Watson indeterminacy and determinable combinations: margin notes in seven problems

Beside the Hamiltonian

X, Y, Z stand for the molecule-fixed angular momentum components J_x, J_y, J_z in units of ħ. They obey [X,Y] = −iZ and its cyclic forms, where "cyclic" means x → y → z → x. Write {U,V} = UV + VU. The rotational Hamiltonian of one vibrational state is

H = H₂ + H₄, H₂ = Σ_a B_a J_a², H₄ = Σ_ab T_ab J_a²J_b². (1)

The indexes run over x, y, z and T_ab = T_ba, so T_yz multiplies {Y²,Z²} and there are nine constants. The premises are an asymmetric top (three different B_a) and an expansion in ε ~ T/B at fixed J. "First order" means that energies of order ε²B are dropped. Numerical energies are divided by hc.

Beside "the commutator is found to be"

Problem 1. For P = XYZ + ZYX, find i[Z²,P].

Solution. Put Q = {X,Y} and D = X² − Y². From i[Z,X] = Y and i[Z,Y] = −X follow i[Z,Q] = −2D and i[Z,D] = 2Q. Since XY = (Q − iZ)/2 and YX = (Q + iZ)/2, we have P = {Q,Z}/2. Hence i[Z,P] = −{Z,D} and

i[Z²,P] = −(Z²D + 2ZDZ + DZ²).

The double commutator [Z,[Z,D]] = 4D gives 2ZDZ = {Z²,D} − 4D, so

i[Z²,P] = 4(X² − Y²) − 2{Z², X² − Y²}. (2)

P is unchanged by a cyclic permutation, because P − (YZX + XZY) = X[Y,Z] + [Z,Y]X = 0. The cyclic forms of (2) therefore hold with the same P.

Beside "these combinations are invariant"

Problem 2. Transform H with exp(iS), where S = sP and s ≡ s₁₁₁ is real and of order ε. Which combinations of constants survive?

Solution. P is Hermitian, so H̃ = exp(−iS) H exp(iS) has the eigenvalues of H. The terms [H₄,S] and [[H₂,S],S] are of order ε²B, which leaves H̃ = H + i[H₂,S]. Adding the three forms of (2) with weights B_a reproduces the form (1), with

B̃_x = B_x + 4s(B_z − B_y),
T̃_xx = T_xx,
T̃_yz = T_yz + 2s(B_z − B_y), and cyclic. (3)

Every such s gives the same levels to first order. This is the Watson indeterminacy.

The three differences B_z − B_y sum to zero, both unweighted and when weighted with their B_x. Also, B_x moves twice as far as T_yz. Eight combinations are thus invariant to first order:

T_xx, T_yy, T_zz,
T₁ = T_yz + T_zx + T_xy,
T₂ = B_x T_yz + B_y T_zx + B_z T_xy,
b_x = B_x − 2T_yz, and cyclic. (4)

Using B̃_a or b_a as the weights in T₂ changes it at second order.

Beside "and hence determinable"

Problem 3. Invariance leaves open whether a second indeterminacy exists. Show that the eight levels with J = 1 and 2 fix all eight combinations.

Solution. In the J = 1 state that transforms like the coordinate x, the operators (X², Y², Z²) have the values (0, 1, 1). In the J = 2 state that transforms like yz, they have the values (4, 1, 1). Inserting these in (1) gives the energies

E_x = b_y + b_z + T_yy + T_zz + 2T₁,
F_x = 4b_x + b_y + b_z + 16T_xx + T_yy + T_zz + 10T₁,

and their cyclic partners.

In the remaining two-dimensional J = 2 space, each J_a² has eigenvalues 0 and 4, so J_a⁴ = 4J_a². Squaring X² + Y² = 6 − Z² then gives {X²,Y²} = 12 − 4Z². In this space

H = 12T₁ + Σ C_a J_a², with C_x = w_x − 2T_yz and w_x = b_x + 4T_xx.

The traces tr X² = 4, tr X⁴ = 16 and tr X²Y² = 4 give, for the two levels G₊ > G₋,

G₊ + G₋ = 4Σb_a + 16ΣT_aa + 16T₁,
(G₊ − G₋)² = 8[3ΣC_a² − (ΣC_a)²].

The seven linear equations have the solution

T₁ = (ΣF_a − ΣE_a − G₊ − G₋)/8,
T_xx = (F_x + 3E_x − 2ΣE_a − 4T₁)/12,
b_x = ΣE_a/2 − E_x − T_xx − T₁, and cyclic. (5)

With ΣC_a = Σw_a − 2T₁, the splitting yields

[3Σw_a² − (Σw_a − 2T₁)² − (G₊ − G₋)²/8]/12 = T₂ + Σ_cyclic (4T_xx − 3T_yz)T_yz. (6)

The last sum is of second order. The levels therefore determine all of (4) to first order, and s is the single undetermined parameter.

Beside "in general, 2m + 1"

Problem 4. Count the coefficients of degree 2m that remain after all such transformations. Assume that H and iS are even under time reversal and under half-turns about the three axes. Take the coefficients of degree 2m in H to be of order ε^(m−1)B, and those of degree 2m − 1 in S of order ε^(m−1).

Solution. Reordering factors produces terms of lower degree, so the Hermitian operators X^p Y^q Z^n + Z^n Y^q X^p with real coefficients form a basis. A half-turn reverses two components, which forces p, q, n to have equal parity. Time reversal changes the sign of all three components and of i, so H has even degree and S odd degree.

In H the exponents are then all even, and their halves sum to m. This allows (m + 1)(m + 2)/2 terms. In S they are all odd. Removing one factor of each component leaves even exponents whose halves sum to m − 2, which allows m(m − 1)/2 parameters.

These parameters act independently. The leading part of i[H₂,S] is a Poisson bracket, proportional to the rate of change of the polynomial S along the classical rigid-rotor motion. If it vanishes, S is constant on each trajectory. Apart from the separatrices and fixed points, each trajectory circles the axis of largest or smallest B_a and so crosses a coordinate plane. There the factor XYZ makes S zero, and by continuity S vanishes everywhere.

Each parameter thus removes one coefficient, leaving

(m + 1)(m + 2)/2 − m(m − 1)/2 = 2m + 1.

For degrees 2, 4, 6, 8 the counts are 3, 5, 7, 9.

Beside "choose the A reduction"

Problem 5. With J² = X² + Y² + Z², find the s that brings the quartic part to the five-constant form

−Δ_J J⁴ − Δ_JK J²Z² − Δ_K Z⁴ − {δ_J J² + δ_K Z², X² − Y²}.

Solution. Expanding and comparing with (1) gives

T̃_xx = −Δ_J − 2δ_J, T̃_yy = −Δ_J + 2δ_J,
T̃_zz = −Δ_J − Δ_JK − Δ_K, T̃_xy = −Δ_J,
T̃_yz = −Δ_J − Δ_JK/2 + δ_J + δ_K,
T̃_zx = −Δ_J − Δ_JK/2 − δ_J − δ_K. (7)

These obey one constraint, T̃_xx + T̃_yy = 2T̃_xy. By (3) it requires

s = (T_xx + T_yy − 2T_xy)/[4(B_y − B_x)], (8)

and the reduction is valid provided this quotient is of order ε. In terms of the invariants,

Δ_J = −(T_xx + T_yy)/2, δ_J = (T_yy − T_xx)/4,
Δ_JK = −T₁ − 3Δ_J, Δ_K = −T_zz − Δ_J − Δ_JK,
δ_K = [T₂ + (B_x + B_y + B_z)Δ_J + (B_x + B_y)Δ_JK/2]/(B_x − B_y) − δ_J. (9)

Beside "the τ follow from the force field"

Problem 6. Find the T_ab of a model H₂O molecule with masses m_H = 1 amu and m_O = 16 amu. Assume a bond length r = 0.96 Å, a bond angle θ = 2φ = 105° and the potential

V = k(δr₁² + δr₂²)/2 + k_θ δθ²/2,

with assumed k = 800 N/m and k_θ = 7 × 10⁻¹⁹ J/rad². This force field takes the place of an ab initio one, and all numbers below belong to the model. Let the displacements relax to minimise potential plus rotational energy in the Eckart frame.

Solution. Let x point from O along the bisector, and let y be normal to the plane. With κ = 2m_H/m_O, the moments of inertia are

I_x = 2m_H r² sin²φ, I_z = 2m_H r² cos²φ/(1 + κ), I_y = I_x + I_z.

The rotational energy is Σβ_ab J_aJ_b, where β is ħ²/2 times the inverse inertia tensor. At equilibrium β is diagonal, with β_a = ħ²/(2I_a). The coordinates (δr₁ + δr₂)/2, δθ and η = (δr₁ − δr₂)/2 have force constants f_i = 2k, k_θ and 2k. Linearising β in them and minimising adds ¼Στ_abcd J_aJ_bJ_cJ_d, with

τ_abcd = −2Σ_i (∂_iβ_ab)(∂_iβ_cd)/f_i.

The two symmetric coordinates give

τ_aabb = −β_aβ_b[4/(kr²) + 2g_a g_b/k_θ],

where g_a = ∂ ln I_a/∂θ. Thus g_x = cot φ, g_z = −tan φ and g_y = (I_x g_x + I_z g_z)/I_y.

In the antisymmetric stretch, the hydrogens at z = ±r sin φ move by (δz, δx) = (u, ±v) and the oxygen by (−κu, 0). The Eckart condition sets v = u cot φ. Then η = u(1 + κ sin²φ)/sin φ, δI_zx = −4m_H ru cos φ and δβ_zx = −ħ²δI_zx/(2I_zI_x), so

τ_zxzx = −4β_zβ_x(1 + κ)/[kr²(1 + κ sin²φ)²].

This constant multiplies {Z,X}²/4, and the commutation rules give

{Z,X}² = 2{Z²,X²} + 3Y² − 2Z² − 2X².

Hence T_ab = τ′_aabb/4, where τ′_zzxx = τ_zzxx + 2τ_zxzx and the other τ′ equal their τ. The quadratic remainder makes B_y = β_y + 3τ_zxzx/4, B_x = β_x − τ_zxzx/2 and B_z = β_z − τ_zxzx/2. In cm⁻¹,

B_x = 14.5329, B_y = 9.5355, B_z = 27.7661.

In units of 10⁻³ cm⁻¹,

T_xx = -2.333, T_yy = -0.249, T_zz = -20.653,
T_yz = -0.439, T_zx = 2.535, T_xy = -0.458.

Beside "calculated and experimental constants are compared"

Problem 7. Let the model's levels with J = 1 and 2 stand for an experiment. Extract the A-reduced constants from them and compare with the force field.

Solution. Diagonalisation gives, in cm⁻¹,

E_x = 37.279803, E_y = 42.281146, E_z = 24.064910,
F_x = 95.390866, F_y = 80.411841, F_z = 134.815707,
G₋ = 70.993030, G₊ = 135.986420.

Equations (5) return the force-field values of T_xx, T_yy, T_zz and T₁. The left side of (6) gives T₂ = 0.005094 cm⁻², against 0.005076 cm⁻² from the force field. The difference is the second-order sum in (6). Equations (9), with b_a for B_a, then give, in units of 10⁻³ cm⁻¹,

Δ_J = 1.291, Δ_JK = -5.511, Δ_K = 24.873,
δ_J = 0.521, δ_K = 0.618.

Equations (7) turn these into the last column of the table. The middle column follows from the force field through (3), with s = 8.34 × 10⁻⁵ from (8). The unit is again 10⁻³ cm⁻¹.

Constant | Force field | Force field, reduced | From the levels
T_yz | -0.439 | 2.600 | 2.604
T_zx | 2.535 | 0.329 | 0.325
T_xy | -0.458 | -1.291 | -1.291
T₁ | 1.638 | 1.638 | 1.638

The force-field T_yz and the one taken from the levels have opposite signs, although both come from one Hamiltonian. Applying (3) to the force-field constants leaves every E_a and F_a unchanged and moves G₊ by 2.0 × 10⁻⁵ cm⁻¹, a second-order amount. Calculated and fitted constants must therefore be compared through the combinations (4), or after both have been brought to the same reduction.

The constants T̃_yz, T̃_zx and T̃_xy slide along straight lines as s varies, with T̃_yz changing sign at s = 1.2 × 10⁻⁵, while their sum T₁ stays fixed. The lines are (3) with the model's force-field B_a and T_ab, and every s in the plot gives the same levels to first order. The constants taken from the levels, drawn as points, meet the lines at the A reduction, s = 8.34 × 10⁻⁵, apart from second-order differences.

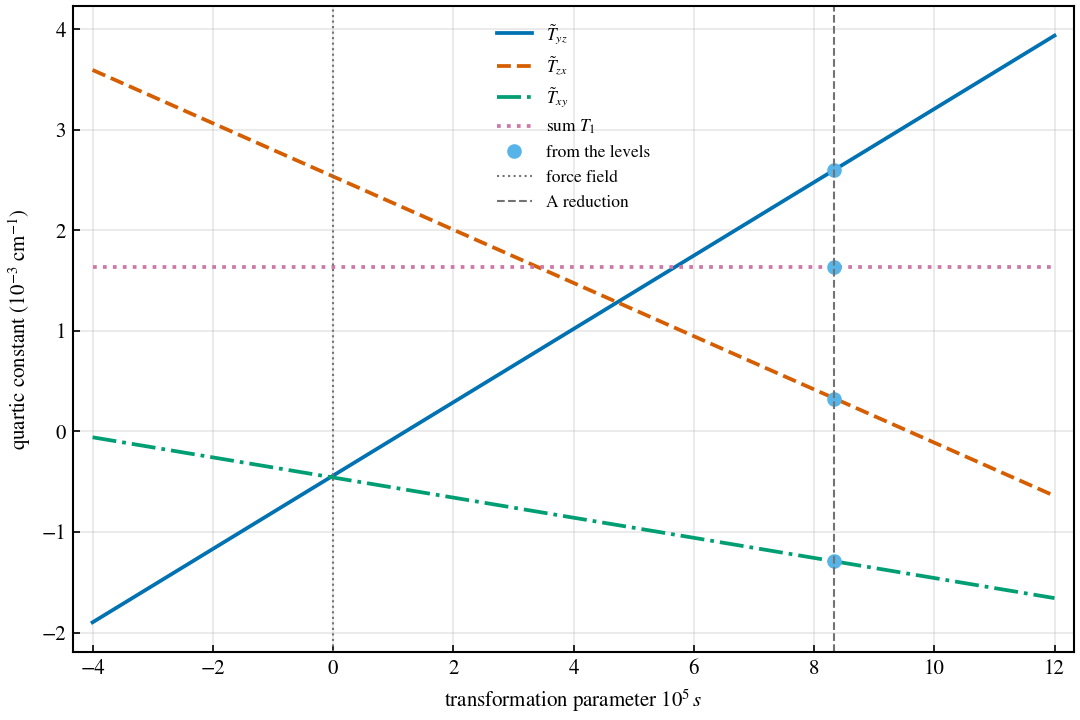

